## Growth of a line silicide: limits and scaling (solution key)

**Premises.** A single silicide of atomic density $c$, atomic fractions $N_M+N_{Si}=1$ and vanishing homogeneity range grows isothermally from zero thickness between pure metal ($z=0$) and pure Si ($z=x$). Its formation free energy per atom is $g_f<0$, and $\gamma=|g_f|/kT$. The lattice-frame fluxes are uniform and uncoupled, $J_i=-(cN_iD_i/kT)\,\partial_z\mu_i$, with diffusivities $D_i$ independent of position. Parts (a)–(d) take both interfaces in equilibrium.

**(a) Dimensional analysis.** The six quantities $x,t,D_M,D_{Si},|g_f|,kT$ involve length, time and energy, leaving three groups besides the composition:

$$x^2=D_Mt\,f(\gamma,D_{Si}/D_M,N_M).$$

Hence $x\propto t^{1/2}$.

**(b) Integrated coefficient.** Relative to the pure elements, $N_M\mu_M+N_{Si}\mu_{Si}=g_f$. Across the layer $\mu_M$ falls from $0$ to $g_f/N_M$, while $\mu_{Si}$ rises from $g_f/N_{Si}$ to $0$. Thus $J_M=c\gamma D_M/x$ and $J_{Si}=-c\gamma D_{Si}/x$. Each transported atom of species $i$ adds $1/N_i$ atoms of silicide, so

$$x\dot x=\kappa=\gamma\left(\frac{D_M}{N_M}+\frac{D_{Si}}{N_{Si}}\right),\qquad x^2=2\kappa t.$$

Define the interdiffusion coefficient by $N_MJ_{Si}-N_{Si}J_M=-c\tilde D\,\partial_zN_{Si}$. Integration across the layer gives Wagner's coefficient:

$$\boxed{D_{\rm int}\equiv\int\tilde D\,dN_{Si}=\gamma\,(N_{Si}D_M+N_MD_{Si})=N_MN_{Si}\frac{x^2}{2t}}$$

**(c) Driving force and mobility.** Under these premises $D_{\rm int}\propto\gamma$ for small and large $\gamma$, without a crossover. With $r=N_MD_{Si}/(N_{Si}D_M)$,

$$D_{\rm int}=\gamma N_{Si}D_M(1+r)=\gamma N_MD_{Si}(1+1/r).$$

Metal transport dominates for $r\ll1$, with relative correction $r$; silicon transport dominates for $r\gg1$, with correction $1/r$. The crossover $r=1$ means $D_{Si}/D_M=1/2$ for Ni₂Si.

**(d) Temperature.** Take constant $g_f$ and $D_i=A_ie^{-Q_i/kT}$, with $\Delta Q=Q_{Si}-Q_M>0$. Then

$$Q_{\rm eff}\equiv kT^2\frac{d\ln D_{\rm int}}{dT}=\frac{Q_M+rQ_{Si}}{1+r}-kT.$$

This approaches $Q_M-kT+r\Delta Q$ for small $r$ and $Q_{Si}-kT-\Delta Q/r$ for large $r$. If $r_\infty=N_MA_{Si}/(N_{Si}A_M)>1$, the crossover lies at $kT_\times=\Delta Q/\ln r_\infty$.

**(e) Time and thickness.** Let interface reactions consume the fraction $\dot x/v$ of the driving force for both species, with $v$ a constant speed. Then $x\dot x=\kappa(1-\dot x/v)$, which integrates to

$$x^2+2\ell x=2\kappa t,\qquad \ell=\kappa/v.$$

With $\tau=\kappa t/\ell^2$,

$$\frac{x}{\ell}=\sqrt{1+2\tau}-1\simeq\begin{cases}\tau-\tau^2/2,&\tau\ll1,\\ \sqrt{2\tau}-1+1/(2\sqrt{2\tau}),&\tau\gg1.\end{cases}$$

Reaction and diffusion share the driving force equally at $x=\ell$, reached at $t_\times=3\ell^2/(2\kappa)$. The parabolic formula now returns an apparent coefficient

$$D_{\rm app}\equiv N_MN_{Si}\frac{x^2}{2t}=D_{\rm int}\frac{x}{x+2\ell},$$

so $D_{\rm app}/D_{\rm int}\simeq(x/2\ell)(1-x/2\ell)$ for thin layers and $1-2\ell/x$ for thick ones.

A metal film of thickness $h$, assumed to have atomic density $c$ too, is exhausted at $x_f=h/N_M$, after

$$t_f=\frac{x_f}{v}+\frac{x_f^2}{2\kappa}.$$

This time crosses from linear to quadratic in $h$ at $h_\times=2\ell N_M$.

**(f) Numbers for Ni₂Si.** Take $N_M=2/3$, $T=$ 550 K and $h=$ 20 nm. The assumed model parameters are $|g_f|=$ 0.5 eV, $A_M=$ 0.01 cm²/s, $A_{Si}=$ 0.1 cm²/s, $Q_M=$ 1.5 eV, $Q_{Si}=$ 1.8 eV and $v=$ 0.1 nm/s.

| Quantity | Model value |
|---|---|
| $\gamma$ | 10.5 |
| $r$ | 0.0357 |
| $D_{\rm int}$ | 6.55 × 10⁻¹⁶ cm²/s |
| $Q_{\rm eff}$ | 1.46 eV |
| $T_\times$ | 1160 K |
| $\ell$ | 2.95 nm |
| $t_\times$ | 44.2 s |
| $h_\times$ | 3.93 nm |
| $x_f$ | 30 nm |
| $t_f$ | 1830 s |

Since $r<1$ and $h>h_\times$, nickel diffusion controls the final stage of growth in this model. At exhaustion, $D_{\rm app}$ still lies 16 % below $D_{\rm int}$.

Time $t$ carries the Ni₂Si layer from linear to parabolic growth, as the plot of its thickness shows for $T=$ 550 K, $v=$ 0.1 nm/s and $\ell=$ 2.95 nm. The full law starts along $x=vt$, bends over around $t_\times=$ 44.2 s, where $x=\ell$, and approaches $\sqrt{2\kappa t}$ slowly from below. The 20 nm film is exhausted at $x_f=$ 30 nm, before the gap has closed; the curves above that line apply only to a thicker film.

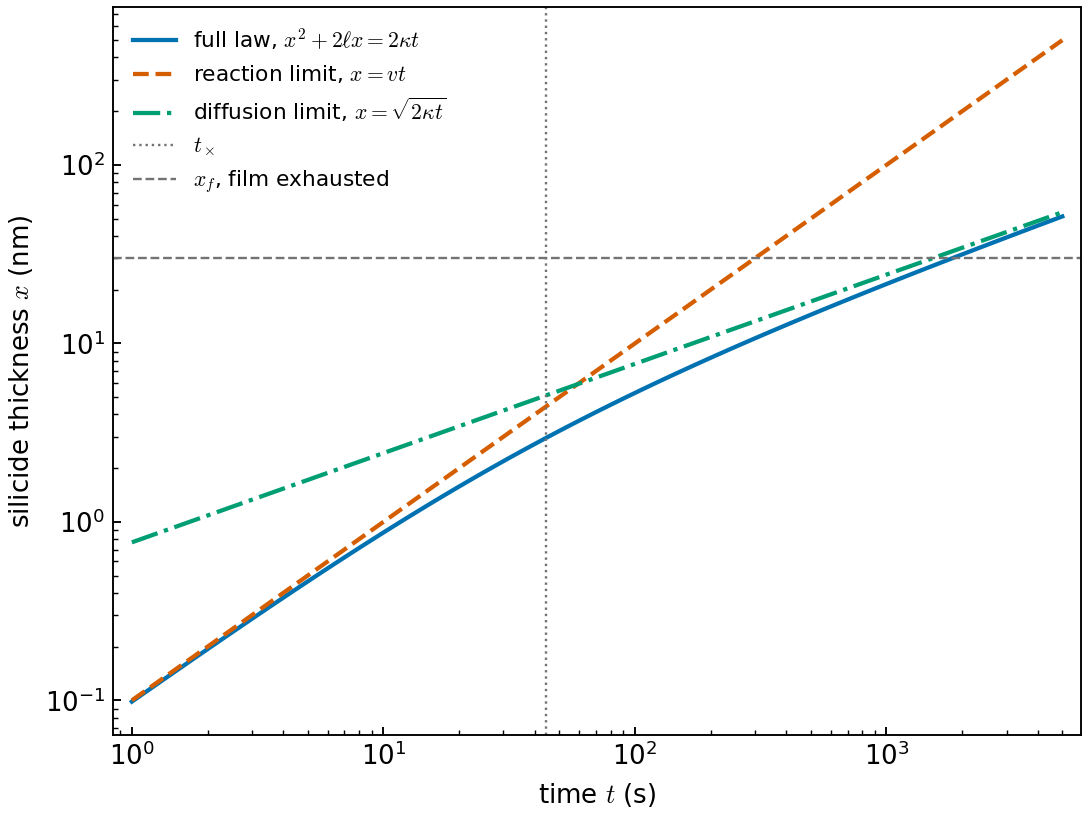

